\section{Regular spin-doublet law for the L$_2$--L$_3$ splitting}

\subsection{Result and conventions}

An electron in the 2p shell can have total angular momentum $j=1/2$ or $j=3/2$. Removing an electron from $2p_{1/2}$ gives the L$_2$ edge, and removing one from $2p_{3/2}$ gives the L$_3$ edge. We write $B_{L_2}$ and $B_{L_3}$ for the two edge energies. They are positive removal energies, so the more strongly bound level has the larger $B$. The law derived on this page is
\begin{equation}
B_{L_2}-B_{L_3}=\frac{mc^2(\alpha Z^*)^4}{32}\left[1+\frac58(\alpha Z^*)^2+O\big((\alpha Z^*)^4\big)\right],\qquad Z^*=Z-\sigma .
\label{law}
\end{equation}
Here $m$ is the electron mass, $\alpha$ the fine-structure constant, $Z$ the atomic number and $\sigma$ a screening constant. We abbreviate $\zeta=\alpha Z^*$ and write $\Delta$ for the splitting $B_{L_2}-B_{L_3}$. One-electron energies $E$ include the rest energy $mc^2$, and SI units are used.

\subsection{Premises}

\begin{enumerate}
\item Each 2p electron obeys the one-electron Dirac equation in a static, spherically symmetric potential. The nucleus is a point charge, and radiative corrections are left out.
\item The other $Z-1$ electrons are replaced by spherical charge. An amount $\sigma$, in units of the electron charge, is placed at the nucleus. The rest sits on shells with charges $q_k$ and radii $R_k$ outside the region that the 2p electron occupies.
\item The same $\sigma$ and the same shells serve both 2p levels, and $0<\zeta<1$.
\item The removal energy is $B_j=C-E_j$, where the constant $C$ is common to both levels. It contains the energy of the reference level to which the electron is removed and any relaxation energy, taken equal for the two holes.
\end{enumerate}

Premise 2 fixes the potential energy. By Gauss's law a charged shell produces a constant potential inside itself, and with $e^2/(4\pi\varepsilon_0)=\alpha\hbar c$ we get
\begin{equation}
V(r)=-\frac{Z^*\alpha\hbar c}{r}+V_0,\qquad V_0=\sum_k\frac{q_k\,\alpha\hbar c}{R_k}.
\label{pot}
\end{equation}
The model uses this form at all $r$. The inner charge reduces the Coulomb strength, while the outer charge adds a constant. That constant raises both levels equally and cancels in their difference, so $\sigma$ is the one screening parameter left in $\Delta$.

\subsection{Radial equations}

In a central potential the Dirac spinor separates as
\begin{equation}
\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa m_j}\\ iQ(r)\,\Omega_{-\kappa m_j}\end{pmatrix},
\end{equation}
where $\Omega_{\kappa m_j}$ is a spherical spinor. Our sign convention is $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$, with $l$ the orbital quantum number of the upper component. Hence $2p_{1/2}$ has $\kappa=1$, and $2p_{3/2}$ has $\kappa=-2$.

Measure length in units of $\hbar/(mc)$ and energy in units of $mc^2$:
\begin{equation}
\rho=\frac{mc\,r}{\hbar},\qquad \varepsilon=\frac{E-V_0}{mc^2}.
\end{equation}
The radial equations then read
\begin{equation}
\frac{dP}{d\rho}+\frac{\kappa}{\rho}P=\Big(1+\varepsilon+\frac{\zeta}{\rho}\Big)Q,\qquad
\frac{dQ}{d\rho}-\frac{\kappa}{\rho}Q=\Big(1-\varepsilon-\frac{\zeta}{\rho}\Big)P .
\label{radial}
\end{equation}

\subsection{Bound-state condition}

We look for solutions that decay exponentially and have a finite polynomial factor:
\begin{equation}
P=\rho^{g}e^{-\lambda\rho}\sum_{s=0}^{N}a_s\rho^s,\qquad
Q=\rho^{g}e^{-\lambda\rho}\sum_{s=0}^{N}b_s\rho^s,\qquad g,\lambda>0 .
\label{ansatz}
\end{equation}
Insert this into \eqref{radial} and collect the coefficient of $\rho^{g+s-1}$. With coefficients outside $0\le s\le N$ set to zero, this gives
\begin{equation}
\begin{aligned}
(g+s+\kappa)a_s-\zeta b_s&=\lambda a_{s-1}+(1+\varepsilon)b_{s-1},\\
(g+s-\kappa)b_s+\zeta a_s&=\lambda b_{s-1}+(1-\varepsilon)a_{s-1}.
\end{aligned}
\label{rec}
\end{equation}

\paragraph{Lowest power.} For $s=0$ the right-hand sides vanish. A nonzero pair $(a_0,b_0)$ exists if the determinant of the left-hand sides is zero, so $g^2-\kappa^2+\zeta^2=0$. The positive root is
\begin{equation}
g=\sqrt{\kappa^2-\zeta^2}.
\end{equation}

\paragraph{Highest power.} For $s=N+1$ the left-hand sides vanish, and the pair $(a_N,b_N)$ must satisfy
\begin{equation}
\lambda a_N+(1+\varepsilon)b_N=0,\qquad \lambda b_N+(1-\varepsilon)a_N=0 .
\label{stop}
\end{equation}
A nonzero pair requires $\lambda^2=1-\varepsilon^2$. The two conditions are then equivalent.

\paragraph{Linking the two ends.} Multiply the first line of \eqref{rec} by $\lambda$ and the second by $1+\varepsilon$. Because $\lambda^2=(1+\varepsilon)(1-\varepsilon)$, the right-hand sides become equal. The left-hand sides must therefore agree too:
\begin{equation}
\lambda\big[(g+s+\kappa)a_s-\zeta b_s\big]=(1+\varepsilon)\big[(g+s-\kappa)b_s+\zeta a_s\big].
\end{equation}
Set $s=N$ and insert $b_N=-\lambda a_N/(1+\varepsilon)$ from \eqref{stop}. The terms in $\kappa$ cancel, which leaves
\begin{equation}
2\lambda(g+N)=\zeta\big[(1+\varepsilon)-(1-\varepsilon)\big]=2\zeta\varepsilon .
\end{equation}
Since $\lambda$, $g+N$ and $\zeta$ are positive, $\varepsilon$ is positive as well. Squaring and using $\lambda^2=1-\varepsilon^2$ gives the Dirac energy
\begin{equation}
\varepsilon=\left[1+\frac{\zeta^2}{(N+g)^2}\right]^{-1/2}.
\label{dirac}
\end{equation}
For small $\zeta$ we have $g\to|\kappa|$ and $\varepsilon-1\to-\zeta^2/[2(N+|\kappa|)^2]$. This is the nonrelativistic Coulomb energy with principal quantum number $n=N+|\kappa|$, and it tells us which $N$ belongs to which level.

\subsection{The two 2p energies}

\paragraph{Level $2p_{3/2}$.} Here $\kappa=-2$ and $n=2$, so $N=0$ and $g=\sqrt{4-\zeta^2}$. Since $g^2+\zeta^2=4$, equation \eqref{dirac} gives
\begin{equation}
\varepsilon_{3/2}=\frac{g}{2}=\sqrt{1-\frac{\zeta^2}{4}} .
\label{e3}
\end{equation}
The decay constant is $\lambda=\zeta/2$. A solution of \eqref{radial} is
\begin{equation}
P=(2+g)\rho^{g}e^{-\zeta\rho/2},\qquad Q=-\zeta\rho^{g}e^{-\zeta\rho/2},
\end{equation}
as direct substitution confirms.

\paragraph{Level $2p_{1/2}$.} Here $\kappa=1$ and $n=2$, so $N=1$. Write $\gamma=\sqrt{1-\zeta^2}$ for the exponent. The denominator that appears in \eqref{dirac} simplifies because $(1+\gamma)^2+\zeta^2=2(1+\gamma)$, and therefore
\begin{equation}
\varepsilon_{1/2}=\frac{1+\gamma}{\sqrt{2(1+\gamma)}}=\sqrt{\frac{1+\gamma}{2}} .
\label{e1}
\end{equation}
We still have to show that the recursion \eqref{rec} can be satisfied at this energy. With $\varepsilon=\varepsilon_{1/2}$ and $\lambda=\zeta/(2\varepsilon)$, solving it for $s=0$ and $s=1$ gives
\begin{equation}
\begin{aligned}
P&=\rho^\gamma e^{-\lambda\rho}\left[\zeta+\frac{2\varepsilon(1+\varepsilon)}{1+2\varepsilon}\,\rho\right],\\
Q&=\rho^\gamma e^{-\lambda\rho}\left[2\varepsilon^2-\frac{\zeta}{1+2\varepsilon}\,\rho\right].
\end{aligned}
\label{p12}
\end{equation}
Substitution into \eqref{radial} turns both equations into identities. The functions are normalisable because $\gamma$ and $\lambda$ are positive, so \eqref{e1} is the energy of a bound state.

\subsection{Closed form of the splitting}

Premise 4 turns the difference of removal energies into a difference of level energies, in which $C$ and $V_0$ drop out:
\begin{equation}
\Delta=B_{L_2}-B_{L_3}=E_{3/2}-E_{1/2}=mc^2\big(\varepsilon_{3/2}-\varepsilon_{1/2}\big).
\label{diff}
\end{equation}
The order of the labels is reversed between the second and third expressions because a higher level energy means a smaller removal energy.

To find the sign, take the difference of the squares of \eqref{e3} and \eqref{e1} and use $\zeta^2=(1-\gamma)(1+\gamma)$:
\begin{equation}
\varepsilon_{3/2}^2-\varepsilon_{1/2}^2=\frac{1-\gamma}{2}-\frac{(1-\gamma)(1+\gamma)}{4}=\frac{(1-\gamma)^2}{4}.
\end{equation}
Division by the sum of the two energies yields
\begin{equation}
\Delta=mc^2\,\frac{(1-\gamma)^2}{4\,(\varepsilon_{3/2}+\varepsilon_{1/2})} .
\label{closed}
\end{equation}
The right-hand side is positive, so L$_2$ lies above L$_3$ on the scale of edge energies. It also grows steadily with $\zeta$: as $\zeta$ increases, $\gamma$ falls, which raises the numerator, and both $\varepsilon_{3/2}$ and $\varepsilon_{1/2}$ fall, which lowers the denominator. Within the model, a value of $\Delta$ in the range of \eqref{closed} therefore corresponds to a single value of $Z^*$.

\subsection{Expansion in $\alpha Z^*$}

The binomial series gives for the two ingredients of \eqref{closed}
\begin{equation}
1-\gamma=\frac{\zeta^2}{2}\Big[1+\frac{\zeta^2}{4}+O(\zeta^4)\Big],\qquad
\varepsilon_{3/2}+\varepsilon_{1/2}=2\Big[1-\frac{\zeta^2}{8}+O(\zeta^4)\Big].
\end{equation}
The second series follows because each of the two energies starts as $1-\zeta^2/8$. Squaring the first series produces a correction $\zeta^2/2$, and inverting the second produces a correction $\zeta^2/8$. Hence
\begin{equation}
\Delta=\frac{mc^2}{8}\,\frac{\zeta^4}{4}\Big[1+\frac{\zeta^2}{2}+\frac{\zeta^2}{8}+O(\zeta^4)\Big]
=\frac{mc^2\zeta^4}{32}\Big[1+\frac58\zeta^2+O(\zeta^4)\Big],
\end{equation}
which is \eqref{law}. If the bracket is replaced by 1, the fourth root of the splitting becomes linear in the atomic number for a fixed $\sigma$:
\begin{equation}
\frac1\alpha\left(\frac{32\,\Delta}{mc^2}\right)^{1/4}= Z-\sigma .
\label{root}
\end{equation}

\subsection{The leading term as a spin-orbit energy}

The factor $1/32$ can be checked by a second route. To first order in $1/c^2$, the Dirac equation reduces to the Schr\"odinger equation with three corrections. The kinetic correction does not act on spin and shifts both 2p levels equally. The Darwin term of a point charge acts at the origin, where a 2p function vanishes. The spin-orbit term remains:
\begin{equation}
H_{\rm so}=\frac{1}{2m^2c^2}\,\frac1r\frac{dV}{dr}\,\mathbf L\cdot\mathbf S
=\frac{Z^*\alpha\hbar}{2m^2c}\,\frac{\mathbf L\cdot\mathbf S}{r^3}.
\end{equation}
From $2\,\mathbf L\cdot\mathbf S=\mathbf J^2-\mathbf L^2-\mathbf S^2$, the product $\mathbf L\cdot\mathbf S$ equals $\hbar^2/2$ for $j=3/2$ and $-\hbar^2$ for $j=1/2$. The difference is $3\hbar^2/2$.

The nonrelativistic 2p radial function is proportional to $r\,e^{-Z^*r/(2a_0)}$, where $a_0=\hbar/(\alpha mc)$ is the Bohr radius. Its normalised density gives
\begin{equation}
\Big\langle\frac1{r^3}\Big\rangle=\frac{1}{24}\left(\frac{Z^*}{a_0}\right)^3 .
\end{equation}
Putting the factors together,
\begin{equation}
\Delta_0=\frac{Z^*\alpha\hbar}{2m^2c}\cdot\frac{3\hbar^2}{2}\cdot\frac{1}{24}\left(\frac{Z^*\alpha mc}{\hbar}\right)^3=\frac{mc^2(\alpha Z^*)^4}{32}.
\end{equation}
This agrees with the leading term of \eqref{law}. It also shows where the fourth power comes from: one factor of $Z^*$ is the strength of the field, and three come from the contraction of the orbital.

\subsection{The same splitting in K$\alpha$ emission}

Let $W_K$, $W_{L_2}$ and $W_{L_3}$ be the total energies of the system with one hole in 1s, $2p_{1/2}$ or $2p_{3/2}$, and let $W_0$ be the ground-state energy. In each hole state the removed electron is at the same reference level. The edge energies are $B_{L_2}=W_{L_2}-W_0$ and $B_{L_3}=W_{L_3}-W_0$.

In K$\alpha$ emission a 2p electron fills the 1s hole and leaves a 2p hole behind. The line K$\alpha_1$ ends in the L$_3$ hole state, and K$\alpha_2$ ends in the L$_2$ hole state. If the recoil energy of the atom is left out, energy conservation gives
\begin{equation}
h\nu_{K\alpha_1}-h\nu_{K\alpha_2}=(W_K-W_{L_3})-(W_K-W_{L_2})=B_{L_2}-B_{L_3}.
\label{ka}
\end{equation}
The energy of the 1s hole cancels. This equality follows from the definition of the hole energies and does not use the potential \eqref{pot}.

\subsection{Statistical intensity ratio}

For the intensities we add four premises: the 2p shell is full, the transitions are electric-dipole transitions, both 2p levels have the same nonrelativistic radial function $R_{2p}$, and the photon-energy factor in the emission rate is taken equal for the two lines. Intensity here means photon rate.

Take the Cartesian 2p orbitals $\phi_k=\sqrt{3/(4\pi)}\,(x_k/r)R_{2p}$ with $k=1,2,3$, and the orbital $\phi_s=R_{1s}/\sqrt{4\pi}$. The average of $x_ix_k/r^2$ over all directions is $\delta_{ik}/3$, so the dipole integrals are
\begin{equation}
\langle \phi_s|x_i|\phi_k\rangle=\frac{\delta_{ik}}{\sqrt3}\,M,\qquad M=\int_0^\infty R_{1s}R_{2p}\,r^3\,dr .
\end{equation}
Now sum over the three polarisation directions and over both spin states of the 1s orbital. The rate from a normalised 2p state $|u\rangle$ is proportional to $\langle u|T|u\rangle$, where
\begin{equation}
T=\sum_{i}x_i\,|\phi_s\rangle\langle\phi_s|\,x_i .
\end{equation}
Within the 2p shell, $T$ has the matrix elements $\delta_{kk'}M^2/3$ and leaves the spin unchanged. It is therefore a multiple of the unit matrix, and each 2p state contributes $M^2/3$ regardless of how orbit and spin are coupled. The intensity of a line is then proportional to the number $2j+1$ of electrons in its 2p level:
\begin{equation}
\frac{I(K\alpha_1)}{I(K\alpha_2)}=\frac{2\cdot\frac32+1}{2\cdot\frac12+1}=\frac{l+1}{l}=2\qquad(l=1).
\end{equation}

\subsection{Illustration: the L$_2$ and L$_3$ edges of tungsten}

Tungsten has $Z=74$. We take an assumed screening constant $\sigma=3.5$, so the numbers below belong to the model. The effective charge number is $Z^*=70.5$, which gives $\zeta=0.514$ and $\gamma=0.858$.

From \eqref{e3} and \eqref{e1}, the level energies in units of $mc^2$ are $\varepsilon_{3/2}=0.96635$ and $\varepsilon_{1/2}=0.96372$. With $mc^2=511.0$ keV, the splitting comes out as follows:
\begin{itemize}
\item leading term of \eqref{law}: 1.119 keV;
\item leading term with the $\frac58\zeta^2$ correction: 1.304 keV;
\item closed form \eqref{closed}: 1.344 keV.
\end{itemize}
The closed form is the result of the stated model. It exceeds the leading term by a factor 1.201, and the two-term expansion lies between them.

The ratio $\Delta/\Delta_0$ of the splitting to its leading term $\Delta_0=mc^2\zeta^4/32$ is plotted against $\zeta$, the only parameter on which it depends, with the tungsten value $\zeta=0.514$ marked. The two-term expansion follows the closed form at small $\zeta$ and falls increasingly below it as $\zeta$ grows.

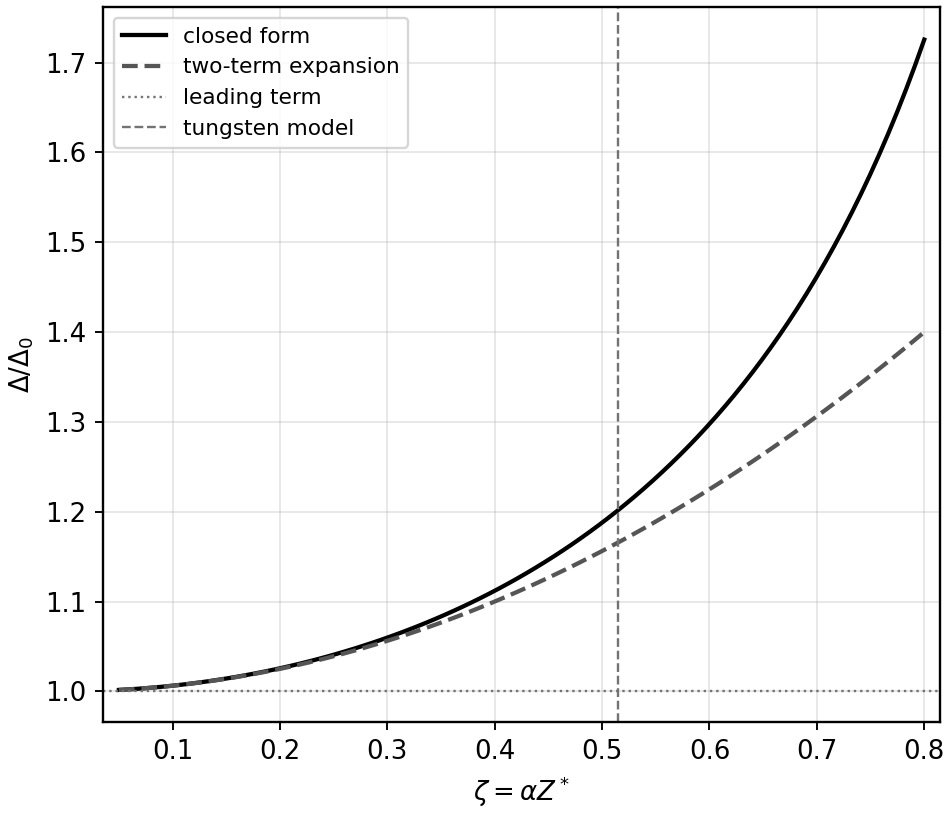

The choice of formula affects the screening constant that one reads from a splitting. If the closed-form value of $\Delta$ is inserted into the leading-order relation \eqref{root}, the relation returns $\sigma=0.192$ in place of the assumed 3.5. A screening constant must therefore be used with the formula from which it was obtained. Raising the assumed $\sigma$ by 1 in the closed form lowers the splitting by 81.9 eV.

For this model of tungsten, the L$_2$ edge thus lies 1.344 keV above the L$_3$ edge. By \eqref{ka}, K$\alpha_1$ lies above K$\alpha_2$ by the same energy, and under the premises of the intensity section it is twice as intense.